\section*{How the kill-ratio error responds to a change}

\textbf{Student.} A particle inspection of large image-sensor dies captures each defect with probability $c$. I take the yield $Y_1$ of dies with one captured defect and the yield $Y_0$ of dies with none, and form the kill ratio
\begin{equation}
K=1-\frac{Y_1}{Y_0}.
\label{def}
\end{equation}
I want the true probability $k$ that a defect kills its die. In which direction, and how far, does the error $B=K-k$ move if I make one of these changes and hold the rest fixed?
\begin{enumerate}
\item The capture rate $c$ is doubled.
\item The clustering becomes stronger: the gamma shape $a$ is halved.
\item The mean number $L$ of defects per die is doubled.
\item The die area is doubled.
\item The kill probability $k$ is doubled, then doubled again.
\item Dies with two captures are compared with dies with one.
\end{enumerate}

\textbf{Lecturer.} First the premises. Each die has its own defect intensity $\Lambda$, gamma distributed with mean $L$ and shape $a$, so its variance is $L^2/a$ and a smaller $a$ means stronger clustering. Given $\Lambda=\lambda$, the number of defects is Poisson with mean $\lambda$. Each defect is captured with probability $c$ and kills with probability $k$, independently of each other and of all other defects. There are no false captures and no other causes of failure. The yields are population values, so sampling noise is left out. We take $L>0$, finite $a>0$, $0<c<1$ and $0<k<1$.

For numbers, use a model die with assumed values $L=2$, $a=1.5$, $c=0.3$ and $k=0.2$.

\textbf{Student.} I object before we start. Missed killers sit among my ``clean'' dies and pull $Y_0$ down. Shouldn't that make $K$ too small?

\textbf{Lecturer.} Missed killers pull $Y_1$ down as well, so what matters is which group holds more of them. By Poisson thinning, at fixed $\lambda$ the captured and missed numbers are independent, with means $c\lambda$ and $(1-c)\lambda$. If all dies had the same $\lambda$, both yields would contain the same factor for missed killers, and it would cancel in Eq.~(\ref{def}). With a spread in $\lambda$, a capture is evidence for a high intensity, and so for more missed defects.

\textbf{Student.} Evidence of what strength?

\textbf{Lecturer.} Bayes' theorem multiplies the gamma density, proportional to $\lambda^{a-1}e^{-a\lambda/L}$, by the Poisson probability of $m$ captures, proportional to $\lambda^m e^{-c\lambda}$. The result is a gamma density with shape $a+m$ and rate $a/L+c$. The mean number of missed defects on a die with $m$ captures is therefore $(1-c)(a+m)/(a/L+c)$, and each further capture raises it by
\begin{equation}
r=\frac{1-c}{a/L+c}.
\label{r}
\end{equation}
For the model die, $r=0.667$.

At fixed $\lambda$, a die with $m$ captures survives with probability $(1-k)^m e^{-k(1-c)\lambda}$. Averaging over the updated density gives
\begin{equation}
Y_m=(1-k)^m\left[\frac{a/L+c}{a/L+c+k(1-c)}\right]^{a+m}
=\frac{(1-k)^m}{(1+kr)^{a+m}} .
\label{ym}
\end{equation}
Inserting $m=1$ and $m=0$ in Eq.~(\ref{def}) yields
\begin{equation}
K=1-(1-k)\,\frac{a+cL}{a+cL+k(1-c)L}.
\label{K}
\end{equation}
The fraction is below 1, so $K>k$. Subtracting $k$, dividing numerator and denominator by $L$, and using $c+k(1-c)=k+(1-k)c$, we get
\begin{equation}
B=K-k=\frac{k(1-k)(1-c)}{a/L+k+(1-k)c}.
\label{B}
\end{equation}
The model die has $K=0.294$ instead of $k=0.2$, an error of $B=0.0941$. Now use Eq.~(\ref{B}) to predict before you calculate.

\subsection*{1. Capture rate doubled}

\textbf{Student.} Twice the capture rate, half the error?

\textbf{Lecturer.} Look at what $c$ does in two places. The numerator contains the missed fraction $1-c$. Going from $c=0.3$ to $c=0.6$ reduces it to 0.571 of its old value. The denominator grows, because it contains $(1-k)c$, but it less than doubles, because its other terms stay fixed. So $B$ falls, to a fraction of its old value between 0.286 and 0.571.

\textbf{Student.} Calculating, I get $B=0.0448$ and $K=0.245$. The error is 0.476 of what it was, inside your bounds.

\subsection*{2. Stronger clustering}

\textbf{Student.} Halving $a$ leaves the mean number of defects and the capture rate alone. I miss as many defects as before. Why should the error move at all?

\textbf{Lecturer.} The average number missed is the same, but its division between the two groups is not. By Eq.~(\ref{r}), a smaller $a$ raises $r$, the extra number of missed defects that goes with a capture. In Eq.~(\ref{B}) the numerator is unchanged, and in the denominator $a/L$ is halved while the rest stays. The denominator drops, yet remains above half its old value. So $B$ rises by a factor between 1 and 2.

\textbf{Student.} With $a=0.75$ I find $B=0.137$ and $K=0.337$, a factor of 1.46. And if I go the other way, to very large $a$?

\textbf{Lecturer.} Then $a/L$ grows without bound and $B$ tends to zero. In that limit the intensity has no spread, and missed defects leave $K$ equal to $k$ at any capture rate $c>0$.

\subsection*{3. More defects per die}

\textbf{Student.} Doubling $L$ doubles the number of missed defects. This time the error has to double.

\textbf{Lecturer.} Check where $L$ stands in Eq.~(\ref{B}).

\textbf{Student.} Only in $a/L$. Then doubling $L$ does the same as halving $a$: the error rises by less than a factor of 2, and to the same value as in the last case.

\textbf{Lecturer.} Yes. With $L=4$ the result is $B=0.137$ again. Further increases in $L$ run into a ceiling. As $a/L\to0$,
\begin{equation}
B\to\frac{k(1-k)(1-c)}{k+(1-k)c},
\label{ceiling}
\end{equation}
which is 0.255 for the model die. The number of captures rises along with the number of misses, and by Eq.~(\ref{r}) the extra number of misses per capture cannot exceed $(1-c)/c$.

\subsection*{4. Larger die}

\textbf{Student.} A die of twice the area at the same mean defect density also has twice the $L$. So that is case 3 once more.

\textbf{Lecturer.} That depends on how far the clustering reaches. Keep $c$ and $k$ fixed and consider two models. In the first, one random defect density applies to the whole enlarged die. The intensity is then the old one multiplied by 2, its shape $a$ is unchanged, and the error rises to 0.137 as in case 3.

In the second, the two halves have independent gamma intensities, each with the old mean $L$ and shape $a$. Both have rate $a/L$, and the sum of independent gamma variables of equal rate is gamma with that rate and the summed shape. The die then has mean $2L$ and shape $2a$.

\textbf{Student.} So $a/L$ stays put, and the error doesn't change, although twice as many defects are missed.

\textbf{Lecturer.} Correct: it remains $B=0.0941$. A change of area acts on the error through $a/L$.

\subsection*{5. Deadlier defects}

\textbf{Student.} If each missed defect does more harm, the error must keep growing with $k$.

\textbf{Lecturer.} It cannot, because $K$ lies between $k$ and 1, which leaves room of $1-k$ for the error. Take the first doubling, from $k=0.2$ to $k=0.4$. The factor $k(1-k)$ rises by a factor of 1.50. For the denominator, use the form $a/L+c+k(1-c)$. The term with $k$ is less than half of the total, so doubling it raises the total by a factor below 1.50. The error therefore rises, by a factor between 1 and 1.50.

\textbf{Student.} I get $B=0.126$, a factor of 1.34. For the second doubling, to $k=0.8$, the product $k(1-k)$ is back at its first value, because the two values of $k$ add up to 1. The denominator is larger than at the start. So the error must end below the original one.

\textbf{Lecturer.} And it stays above a quarter of it, since a fourfold $k$ raises the denominator by less than a factor of 4. The calculation gives $B=0.0696$, which is 0.739 of the original error.

\textbf{Student.} Where does it turn?

\textbf{Lecturer.} Write Eq.~(\ref{B}) as $B=k(1-k)r/(1+kr)$. The sign of $dB/dk$ is that of $1-2k-rk^2$, which decreases for $k>0$ and vanishes at
\begin{equation}
k^*=\frac{1}{1+\sqrt{1+r}}.
\label{kstar}
\end{equation}
Since $r>0$, the maximum lies below $k=1/2$. For the model die, $k^*=0.436$.

The error rises from zero, turns over before $k=1/2$ and falls back to zero at $k=1$ in each of the three curves of $B$ against $k$. The middle curve is the model die, with $L=2$, $a=1.5$ and $c=0.3$ held fixed. Halving only $a$ lifts the error at every $k$ between 0 and 1, and doubling only $c$ lowers it.

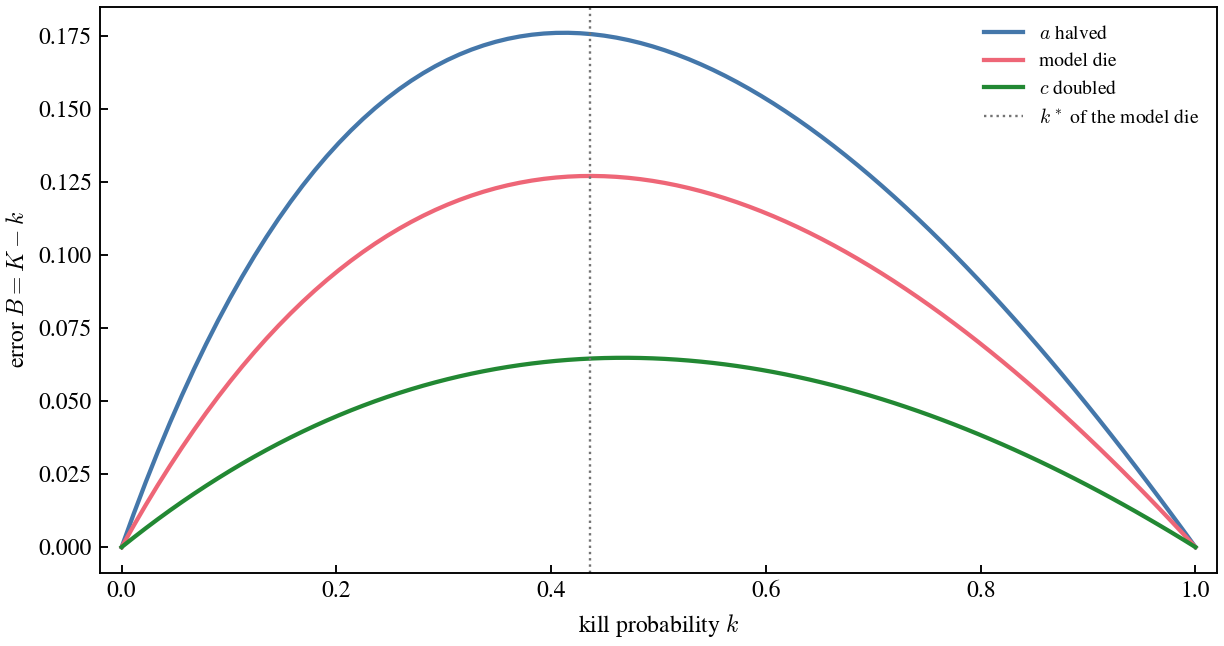

\subsection*{6. Another pair of groups}

\textbf{Student.} Then I'll drop the contaminated zero-capture group and use $1-Y_2/Y_1$. That should reduce the error.

\textbf{Lecturer.} Predict it from Eq.~(\ref{ym}). What does one more capture do to the yield?

\textbf{Student.} It multiplies the yield by $(1-k)/(1+kr)$, whatever $m$ is. So the change is zero.

\textbf{Lecturer.} The numbers agree: $Y_0=0.829$, $Y_1=0.585$ and $Y_2=0.413$, so that $1-Y_1/Y_0=0.294$ and $1-Y_2/Y_1=0.294$. The two-capture dies carry more missed defects than the one-capture dies, by the same mean amount $r$ as before.

\subsection*{The responses together}

Each row changes the model die in the stated way; $B_0$ is its original error.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $K$ & $B$ & $B/B_0$\\
\hline
None & 0.294 & 0.0941 & 1\\
$c$ doubled & 0.245 & 0.0448 & 0.476\\
$a$ halved & 0.337 & 0.137 & 1.46\\
$L$ doubled & 0.337 & 0.137 & 1.46\\
Area doubled, common density & 0.337 & 0.137 & 1.46\\
Area doubled, independent halves & 0.294 & 0.0941 & 1\\
$k$ doubled & 0.526 & 0.126 & 1.34\\
$k$ fourfold & 0.870 & 0.0696 & 0.739\\
Two captures against one & 0.294 & 0.0941 & 1\\
\hline
\end{tabular}
\end{center}